\section*{Wannier--Stark hopping velocity at high field}

\subsection*{Result and conventions}

A superlattice of period $d$ carries one miniband of width $\Delta$. A static field of magnitude $F$ points along the growth axis, and the electron charge is $-e$ with $e>0$. The potential energy then changes by
\begin{equation}
W=eFd
\end{equation}
from one layer to the next. Layers are numbered so that the potential energy falls as $n$ grows, and the drift speed $v$ is counted as positive in that downhill direction. With $1/\tau$ the elastic scattering rate inside one layer, the result is
\begin{equation}
v=\frac{d}{\tau}\,\frac{\Delta^2}{8W^2}\left(1-e^{-W/k_BT}\right),
\qquad W\gg\Delta,\ \hbar/\tau .
\label{main}
\end{equation}
It is derived twice below. The first route solves the field and the interlayer coupling together and treats disorder as the perturbation. The second solves the disordered layers first and treats the coupling as the perturbation.

\subsection*{The model}

Each layer holds one bound state $|n\rangle$ along the growth axis, with envelope $\chi(z)$. Neighbouring layers are coupled by $-t$. At zero field the miniband is $-2t\cos qd$, where $q$ is the wavevector along the axis, so that
\begin{equation}
\Delta=4t .
\end{equation}
Motion in the plane is free, with energy $\varepsilon_k=\hbar^2k^2/2m$. Its density of states per area and per spin is constant for $\varepsilon>0$:
\begin{equation}
\rho=\frac{m}{2\pi\hbar^2}.
\end{equation}

The scatterers come from the random alloy in the InGaAs wells. Let each cation site $i$, of volume $\Omega$, be occupied by In with probability $x$, independently of all other sites. Let its potential, measured from the alloy average, be $U\Omega(c_i-x)\,\delta^3(\mathbf R-\mathbf R_i)$, where $c_i$ is 1 for In and 0 for Ga. The variance of $c_i$ is $x(1-x)$. Projected on $\chi$, the potential $V_n(\mathbf r)$ in layer $n$ has zero mean and the correlation
\begin{equation}
\langle V_n(\mathbf r)V_{n'}(\mathbf r')\rangle=g\,\delta_{nn'}\,\delta^2(\mathbf r-\mathbf r'),
\qquad g=x(1-x)U^2\Omega\int\chi^4\,dz .
\label{corr}
\end{equation}
The factor $\delta_{nn'}$ uses two premises: occupations of different sites are independent, and $\chi$ is confined to its own well for the purpose of scattering. The second premise also leaves out alloy scattering in the InAlAs barriers.

For a single layer of area $A$, the mean square matrix element between two plane waves is $g/A$. Fermi's golden rule gives
\begin{equation}
\frac1\tau=\frac{2\pi}{\hbar}\,g\rho=\frac{mg}{\hbar^3},
\label{tau}
\end{equation}
independent of the in-plane energy.

The electrons are nondegenerate and equally dense in all layers. In-layer relaxation keeps the in-plane energies in a Maxwell--Boltzmann distribution at temperature $T$, without moving electrons between layers. This premise is needed because an elastic hop turns potential energy into in-plane kinetic energy, which must be removed to hold $T$ fixed.

\subsection*{Route 1: hops between Wannier--Stark states}

\paragraph{States.} Without disorder, the amplitudes $c_n$ of a state with axial energy $E$ obey
\begin{equation}
-nWc_n-t\,(c_{n+1}+c_{n-1})=E\,c_n .
\end{equation}
The Bessel recurrence $J_{\nu-1}(z)+J_{\nu+1}(z)=(2\nu/z)J_\nu(z)$ solves it with
\begin{equation}
c_n=J_{m-n}(z),\qquad E_m=-mW,\qquad z=\frac{2t}{W}=\frac{\Delta}{2W},
\end{equation}
for every integer $m$. To check this, insert $c_n$: the coupling term becomes $-t\,(2(m-n)/z)\,c_n=-(m-n)Wc_n$, and adding $-nWc_n$ leaves $-mWc_n$.

The identity $\sum_nJ_nJ_{n+l}=\delta_{l0}$ makes these states orthonormal. Since $J_{-n}^2=J_n^2$, state $m$ has mean position $md$. A transition from $m$ to $m+l$ therefore moves the electron by $ld$.

\paragraph{Matrix elements.} Disorder couples $(m,\mathbf k)$ to $(m+l,\mathbf k')$. The potentials of different layers are uncorrelated, so the layers add as squares:
\begin{equation}
\langle|M|^2\rangle=\frac gA\,S_l,\qquad
S_l=\sum_n J_n^2(z)\,J_{n-l}^2(z).
\end{equation}

\paragraph{Rates.} A hop by $l$ lowers the axial energy by $lW$, and energy conservation requires $\varepsilon_{k'}=\varepsilon_k+lW$. The golden rule gives
\begin{equation}
\Gamma_l(\varepsilon)=\frac{S_l}{\tau}\,\theta(\varepsilon+lW).
\end{equation}
Downhill hops ($l>0$) are open at every in-plane energy. An uphill hop by $l$ layers needs $\varepsilon>lW$. With a constant density of states, the fraction of electrons that satisfy this is
\begin{equation}
\frac{1}{k_BT}\int_{lW}^{\infty}e^{-\varepsilon/k_BT}\,d\varepsilon=e^{-lW/k_BT}.
\end{equation}
Since $S_{-l}=S_l$, the drift speed is
\begin{equation}
v=\frac d\tau\sum_{l\ge1}l\,S_l\left(1-e^{-lW/k_BT}\right).
\label{full}
\end{equation}

\paragraph{High field.} For $W\gg\Delta$ the argument $z$ is small, with $J_0\to1$ and $J_{\pm1}\to\pm z/2$. The terms $n=0$ and $n=1$ of $S_1$ contribute $z^2/4$ each:
\begin{equation}
S_1\to\frac{z^2}{2}=\frac{\Delta^2}{8W^2}.
\end{equation}
The two terms have a direct reading. A hop can be caused by a scatterer in the layer where the initial state is centred, or by one in the layer where the final state is centred. In both cases one of the two states has the small probability $z^2/4$ there.

For longer hops, $|J_n|$ scales as $z^{|n|}$ and $|n|+|n-l|\ge l$, so $S_l$ is of order $z^{2l}$. Keeping $l=1$ in Eq.~\eqref{full} gives Eq.~\eqref{main}.

\paragraph{Correction and bound.} Squaring $nJ_n=(z/2)(J_{n-1}+J_{n+1})$ and summing gives $\sum_nn^2J_n^2=z^2/2$. Hence
\begin{equation}
\sum_{l\ge1}l^2S_l=\frac12\sum_{n,p}(n-p)^2J_n^2J_p^2=\frac{z^2}{2}.
\label{sumrule}
\end{equation}
Write $y=e^{-W/k_BT}$. Because $1-y^l=(1-y)(1+y+\dots+y^{l-1})\le l(1-y)$, the sum in Eq.~\eqref{full} is at most $(1-y)z^2/2$. Within the golden rule, Eq.~\eqref{main} is thus an upper bound on $v$ for any ratio $\Delta/W$.

The leading correction follows from $S_2$. Its terms $n=0,1,2$ are $z^4/64$, $z^4/16$ and $z^4/64$, which add to $3z^4/32$. Equation~\eqref{sumrule} then fixes $S_1=z^2/2-3z^4/8$ to this order. Inserting both in Eq.~\eqref{full} yields
\begin{equation}
v=\frac d\tau\,\frac{z^2}{2}(1-y)\left[1-\frac38(1-y)z^2+O(z^4)\right].
\label{corrz}
\end{equation}

\subsection*{Route 2: tunnelling between disordered layers}

\paragraph{Rate between layers.} Now switch off $t$ and keep the disorder. Layer $n$ has the in-plane Hamiltonian $h_n=p^2/2m+V_n(\mathbf r)$, with energies counted from the bottom of that layer. Let $\alpha$ be an eigenstate of $h_0$ and $\beta$ one of $h_1$. The coupling $-t$ leaves the in-plane coordinate unchanged, so its matrix element is $-t\langle\beta|\alpha\rangle$. Layer 1 lies lower by $W$, and energy conservation reads $E_\beta=E_\alpha+W$. To second order in $t$, the golden rule gives the number of electrons per time that go downhill, for one spin:
\begin{equation}
R_\downarrow=\frac{2\pi t^2}{\hbar}\int dE\,f(E)\,
\mathrm{Tr}\left[\delta(E-h_0)\,\delta(E+W-h_1)\right],
\label{trace}
\end{equation}
where $f(E)\propto e^{-E/k_BT}$ is the occupation. The uphill rate has the same trace, with $f(E+W)=e^{-W/k_BT}f(E)$ in place of $f(E)$. The net rate is therefore
\begin{equation}
R=R_\downarrow\left(1-e^{-W/k_BT}\right).
\label{db}
\end{equation}
The thermal factor appears here before anything about the scatterers has been evaluated.

\paragraph{Spectral functions.} The disorder in the two layers is independent, so each factor in the trace can be averaged separately. After averaging, each is diagonal in $\mathbf k$ and equal to the spectral function $a_k(E)$:
\begin{equation}
\langle\mathrm{Tr}[\dots]\rangle=\sum_{\mathbf k}a_k(E)\,a_k(E+W).
\end{equation}
In the Born approximation the self-energy is $\Sigma(E)=(g/A)\sum_{\mathbf k}(E-\varepsilon_k+i0)^{-1}$. Its imaginary part is $-\gamma$ for $E>0$ and zero for $E<0$, with
\begin{equation}
\gamma=\pi g\rho=\frac{\hbar}{2\tau}
\end{equation}
by Eq.~\eqref{tau}.

The real part is a constant set by a high-energy cutoff plus a slowly varying term. The constant shifts both layers alike. For a cutoff far above $E$ and $W$, the varying term changes by $(\hbar/2\pi\tau)\ln(1+W/E)$ between $E$ and $E+W$. This is dropped against $W$, under the premise $W\gg\hbar/\tau$ at thermal energies. For $E>0$ what remains is a Lorentzian:
\begin{equation}
a_k(E)=\frac1\pi\,\frac{\gamma}{(E-\varepsilon_k)^2+\gamma^2}.
\end{equation}

\paragraph{Sum over wavevectors.} The sum becomes $A\rho\int_0^\infty d\varepsilon$. If the lower limit is moved to $-\infty$, the integral is the convolution of two Lorentzians, whose half-widths add:
\begin{equation}
\int_{-\infty}^{\infty}d\varepsilon\,a_\varepsilon(E)\,a_\varepsilon(E+W)
=\frac1\pi\,\frac{2\gamma}{W^2+4\gamma^2}
\to\frac{\hbar}{\pi\tau W^2}.
\label{conv}
\end{equation}
The last step uses $W\gg\hbar/\tau$ again.

Moving the limit adds at most $\int_E^\infty du\,\gamma^2/(\pi^2u^2W^2)=\gamma^2/(\pi^2W^2E)$. That is a fraction $\gamma/2\pi E$ of the leading value $2\gamma/\pi W^2$. Energies below $\gamma$, where this estimate is of no use, carry a thermal weight of order $\gamma/k_BT$. Both errors vanish for $k_BT\gg\hbar/\tau$, which is a premise of this route.

\paragraph{Velocity.} Under the same premise, the number of electrons per layer and spin is $N=A\rho\int_0^\infty f\,dE$. The integral over $f$ and the factor $A\rho$ cancel in $R/N$:
\begin{equation}
v=d\,\frac RN=d\,\frac{2\pi t^2}{\hbar}\,\frac{\hbar}{\pi\tau W^2}\left(1-e^{-W/k_BT}\right)
=\frac d\tau\,\frac{2t^2}{W^2}\left(1-e^{-W/k_BT}\right).
\end{equation}
With $t=\Delta/4$ the factor $2t^2$ equals $\Delta^2/8$, and Eq.~\eqref{main} follows.

The factor 2 again has two sources. Each layer supplies one Lorentzian, and the current runs through the tail of either one while the other is near its peak.

\subsection*{The two power laws}

For $\Delta,\hbar/\tau\ll W\ll k_BT$ the thermal factor tends to $W/k_BT$, and for $W\gg k_BT$ it tends to 1:
\begin{equation}
v\to\frac{\Delta^2}{8\tau eF\,k_BT}\quad(W\ll k_BT),\qquad
v\to\frac{\Delta^2}{8\tau e^2F^2d}\quad(W\gg k_BT).
\end{equation}
In the first range nearly as many electrons hop uphill as downhill. Their difference, as a fraction of the downhill hops, grows in proportion to $F$ and cancels one power of the falling overlap. In the second range uphill hops are frozen out, and the overlap alone sets the field dependence.

The crossover is described by the local exponent $s$, defined by $v\propto F^{-s}$ at fixed $T$ and $\tau$. With $u=W/k_BT$,
\begin{equation}
s=-\frac{d\ln v}{d\ln F}=2-\frac{u}{e^u-1}.
\label{expo}
\end{equation}
The subtracted term falls steadily from 1 to 0 as $u$ grows, so $s$ rises from 1 to 2. The speed therefore decreases with field throughout the range of Eq.~\eqref{main}, and the differential conductivity is negative.

\subsection*{Worked example}

Take a model InGaAs/InAlAs superlattice at 300 K. All its parameters are assumed: period 10 nm, well width $L=$ 6 nm, miniband width 2 meV, in-plane mass 0.042 free-electron masses, In fraction 0.53, alloy potential $U=$ 0.6 eV and cation volume $\Omega=$ 0.05 nm$^3$. For scattering, the envelope is assumed to be $\chi=\sqrt{2/L}\,\sin(\pi z/L)$ inside the well, which gives
\begin{equation}
\int_0^L\chi^4\,dz=\frac{3}{2L}.
\end{equation}
Equations~\eqref{corr} and \eqref{tau} then yield $\tau=$ 1.07 ps and $\hbar/\tau=$ 0.618 meV. The thermal energy is 25.9 meV, and $W$ equals it at $F=$ 2.59 × 10⁴ V/cm. Equations~\eqref{main} and \eqref{expo} give:

\begin{center}
\begin{tabular}{ccccc}
$F$ (V/cm) & $W$ (meV) & $z$ & $v$ (m/s) & $s$\\
\hline
10000 & 10.0 & 0.100 & 15.1 & 1.18\\
30000 & 30.0 & 0.0333 & 3.58 & 1.47\\
100000 & 100 & 0.0100 & 0.460 & 1.92
\end{tabular}
\end{center}

At the lowest field, the correction in Eq.~\eqref{corrz} reduces $v$ by a fraction 0.0012. The ratio $\hbar/\tau W$ there is 0.062.

The speed of Eq.~\eqref{main} is compared with its two limiting power laws as a function of field, at 300 K and with the other parameters of the example held fixed. The two laws cross at $W=k_BT$, where the speed is 0.63 of their common value. It stays below both laws and approaches the $1/F$ law towards low field and the $1/F^2$ law towards high field.

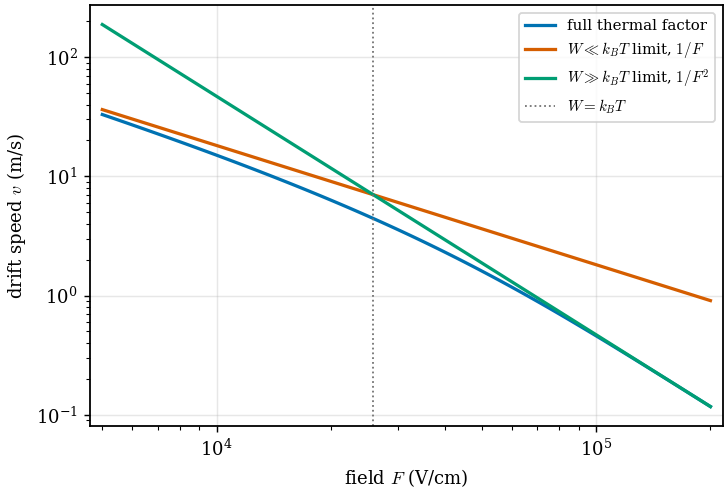

\subsection*{What each route assumes}

\paragraph{Shared premises.} Both routes use one bound state per layer, nearest-neighbour coupling, nondegenerate electrons at a common in-plane temperature, and elastic short-range scatterers that are independent from layer to layer. Both need $W\gg\hbar/\tau$.

\paragraph{Route 1.} Disorder enters to lowest order, as golden-rule transitions between states that already contain the field and the coupling. Coherence between different Wannier--Stark states is left out, which is where $W\gg\hbar/\tau$ enters. The ratio $\Delta/W$ is free up to Eq.~\eqref{full}, and $W\gg\Delta$ is used afterwards to reach Eq.~\eqref{main}.

\paragraph{Route 2.} The coupling enters to second order, so $W\gg\Delta$ is built in from the start. Equations~\eqref{trace} and \eqref{db} are obtained without using the scatterer correlation, Eq.~\eqref{corr}. The independence of the layers is needed to factorise the average, the Born self-energy to obtain the Lorentzian, and $k_BT\gg\hbar/\tau$ to ignore the band edge.

\paragraph{A check on the shared premise.} Suppose instead that every layer had the same potential $V(\mathbf r)$. In route 1 the amplitudes of the layers would then add before squaring, and $\sum_nJ_{m-n}J_{m+l-n}=0$ for $l\ne0$ would forbid every hop. In route 2, $h_0=h_1$ would make the trace in Eq.~\eqref{trace} vanish for $W\ne0$. Both routes give $v=0$ in that case: the hopping current requires potentials that differ between layers.